# Conformal boron doping of a deep pore from diborane

## Problem

A cylindrical pore in silicon is exposed to diborane, B₂H₆, during predeposition. Find how evenly boron reaches its wall.

**Given**

- pore depth $H$ = 5000 nm, diameter $d$ = 100 nm
- temperature $T$ = 800 K, diborane pressure outside the pore $p$ = 0.1 Pa
- molecular mass $m$ = 27.67 amu, exposure time $t$ = 3 s

**Assumed for the model**

- Each wall collision captures a molecule permanently with constant probability $s$ = 0.0001. Both boron atoms then stay on the wall, and the released hydrogen does not disturb the diborane.
- A molecule that is not captured leaves in a random direction given by the cosine law, at the wall temperature.
- The bottom captures nothing.
- The wall just inside the mouth receives the same collision flux as a surface in the gas outside.
- The collision diameter of the molecule is $\sigma$ = 0.5 nm.

**Find**

1. the ratio of the wall flux at the bottom to that at the mouth;
2. the boron dose at the mouth, at the bottom and averaged over the wall;
3. the largest $s$ that gives a ratio of 0.9, and the exposure that then restores the mouth dose.

Here $\Gamma(x)$ is the number of molecules striking unit wall area per unit time at depth $x$, with $x=0$ at the mouth. The captured flux is $s\Gamma$, so both fluxes have the same bottom-to-mouth ratio.

## Solution

### Step 1. What do the molecules collide with?

**Predict:** is the mean free path longer or shorter than the pore diameter?

For diborane at the outside pressure,

$$\ell=\frac{k_BT}{\sqrt2\,\pi\sigma^2p}.$$

This gives 99.4 mm, more than a thousand times $d$. The model therefore uses Knudsen transport: straight flights from wall to wall.

### Step 2. How far does one flight go?

Let $\theta$ be the angle between the flight and the pore axis. Let $\psi$ be the angle between the flight's projection on the cross-section and the inward wall normal. The projected chord is $d\cos\psi$, so the axial displacement is

$$z=d\cos\psi\cot\theta .$$

The cosine of the angle to the normal is $\sin\theta\cos\psi$, and the solid angle element is $\sin\theta\,d\theta\,d\psi$. The cosine law gives the probability

$$dP=\frac1\pi\sin^2\theta\cos\psi\,d\theta\,d\psi,\qquad 0<\theta<\pi,\quad -\frac\pi2<\psi<\frac\pi2 .$$

**Predict:** what is the mean of $z$? Flights up and down are equally likely, so it is zero. The spread is what carries molecules inward:

$$\langle z^2\rangle=\frac{d^2}{\pi}\int_{-\pi/2}^{\pi/2}\cos^3\psi\,d\psi\int_0^\pi\cos^2\theta\,d\theta=\frac{d^2}{\pi}\cdot\frac43\cdot\frac\pi2=\frac{2d^2}{3}.$$

### Step 3. Balance the wall collisions

Away from the ends, molecules striking the wall at $x$ were re-emitted elsewhere on the wall:

$$\Gamma(x)=(1-s)\,\langle\Gamma(x+z)\rangle .$$

Take $s\ll1$, $d\ll H$ and a flux that changes little over a typical flight. Expand to second order in $z$. The linear term averages to zero, and the product $s\Gamma''$ is of higher order in $s$. What remains is

$$s\Gamma=\frac12\langle z^2\rangle\Gamma''\quad\Longrightarrow\quad \Gamma''=\frac{3s}{d^2}\,\Gamma .$$

The decay length is $\lambda=d/\sqrt{3s}$ = 5770 nm, or 57.7 diameters.

### Step 4. Supply the boundary conditions

**Predict:** what does an inert bottom demand of $\Gamma$?

First find the net axial flow $F$, in molecules per unit time. To leading order, unit length of wall emits $E=\pi d\,\Gamma$. Flights of length $z>0$ cross a plane inward from emitters up to $z$ above it, and outward from emitters up to $z$ below it. For a locally linear $E$, their difference is

$$\int_0^z\left[E(x-u)-E(x+u)\right]du=-z^2E'.$$

Positive $z$ contributes half of $\langle z^2\rangle$, hence

$$F=-\frac12\langle z^2\rangle E'=-\frac{\pi d^3}{3}\Gamma' .$$

No molecules are lost at the bottom, so $F(H)=0$ and $\Gamma'(H)=0$. With $\Gamma(0)=\Gamma_0$, the solution is

$$\Gamma(x)=\Gamma_0\,\frac{\cosh[\phi(1-x/H)]}{\cosh\phi},\qquad \phi=\frac Hd\sqrt{3s}.$$

At $x=H$ the numerator is 1:

$$\boxed{\frac{\Gamma(H)}{\Gamma(0)}=\frac1{\cosh\phi}}$$

### Step 5. Put in the pore

$\phi$ = (5000 nm / 100 nm) × √(3 × 0.0001) = 0.866

The lengths cancel, and the flux ratio is **0.715**.

**Predict:** would doubling the pressure even out the doping? At fixed $s$, $\phi$ contains no pressure. Both fluxes double and their ratio stays the same.

### Step 6. Turn flux into dose

For a Maxwellian gas of density $n_0=p/(k_BT)$ and mean speed $\bar v=\sqrt{8k_BT/(\pi m)}$,

$$\Gamma_0=\frac{n_0\bar v}{4}=\frac{p}{\sqrt{2\pi mk_BT}} .$$

This is 1.77 × 10¹⁷ cm⁻² s⁻¹.

May the steady profile be used for the whole exposure? Inside the pore $\Gamma=n\bar v/4$, so dividing $F$ by the cross-section $\pi d^2/4$ gives an axial flux $-Dn'$ with $D=d\bar v/3$. Wall capture removes molecules from unit volume at the rate $(4/d)\,s\,n\bar v/4=s\bar v n/d$. A departure from the steady profile vanishes at the mouth and has zero slope at the bottom. Its slowest mode, $\sin(\pi x/2H)$, decays with the time constant

$$\tau=\left(\frac{\pi^2D}{4H^2}+\frac{s\bar v}{d}\right)^{-1}.$$

Its value, 2.98 × 10⁻⁷ s, is less than a thousandth of $t$, so the model uses the steady flux throughout.

Each captured molecule leaves two boron atoms. The mouth dose is therefore

$$Q_0=2s\Gamma_0t,$$

with units (cm⁻² s⁻¹) × s = cm⁻². Averaging the profile over depth gives

$$\frac{\bar Q}{Q_0}=\int_0^1\frac{\cosh[\phi(1-y)]}{\cosh\phi}\,dy=\frac{\tanh\phi}{\phi}.$$

| Position | Boron dose (cm⁻²) |
|---|---:|
| Mouth | 1.06 × 10¹⁴ |
| Bottom of the wall | 7.59 × 10¹³ |
| Wall average | 8.58 × 10¹³ |

**Check the books:** the flow entering at the mouth must equal the capture on the whole wall. The first is $(\pi d^3/3)\Gamma_0(\phi/H)\tanh\phi$, and the second is $\pi d\,s\,\Gamma_0H\tanh\phi/\phi$. They agree because $\phi^2=3sH^2/d^2$.

### Step 7. Design for a more even dose

**Predict:** should the sticking probability rise or fall? A smaller $s$ reduces $\phi$ and raises $1/\cosh\phi$. For a required ratio $r$, inversion gives

$$s_{\max}=\frac13\left(\frac dH\right)^2\left[\operatorname{arcosh}\frac1r\right]^2 .$$

For $r$ = 0.9, the limit is $s_{\max}$ = **2.91 × 10⁻⁵**.

At the same pressure and temperature, the mouth dose is unchanged if $st$ is unchanged. The new exposure is

$$t_{\mathrm{new}}=t\,\frac{s}{s_{\max}},$$

which is **10.3 s** in place of 3 s. In this model, the more even dose is paid for with time.

The plot below shows the boron dose along the pore wall for the original $s$ = 0.0001 with exposure $t$, and for $s_{\max}$ with exposure $t_{\mathrm{new}}$, at the same pressure, temperature and pore dimensions. Both curves start from the same mouth dose, but the first falls to 7.59 × 10¹³ cm⁻² at the bottom and the second only to 9.56 × 10¹³ cm⁻².

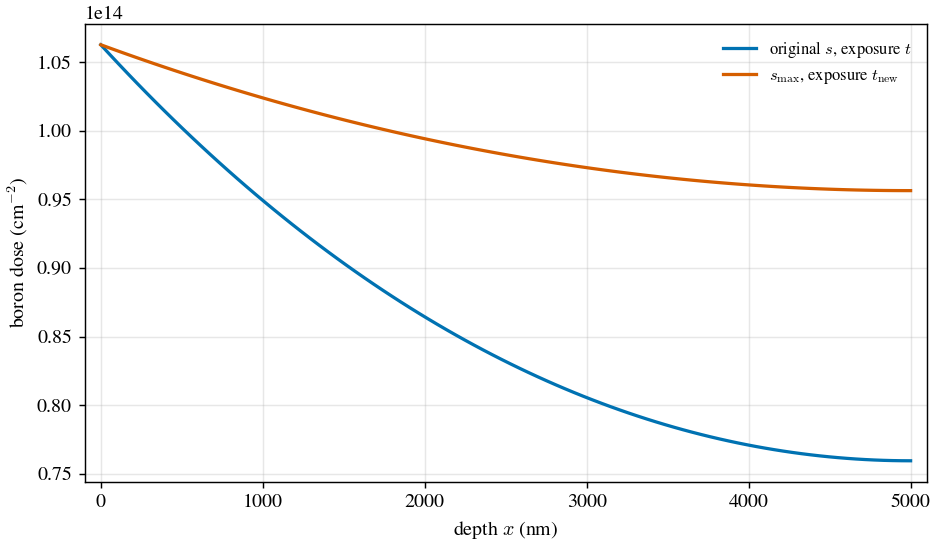

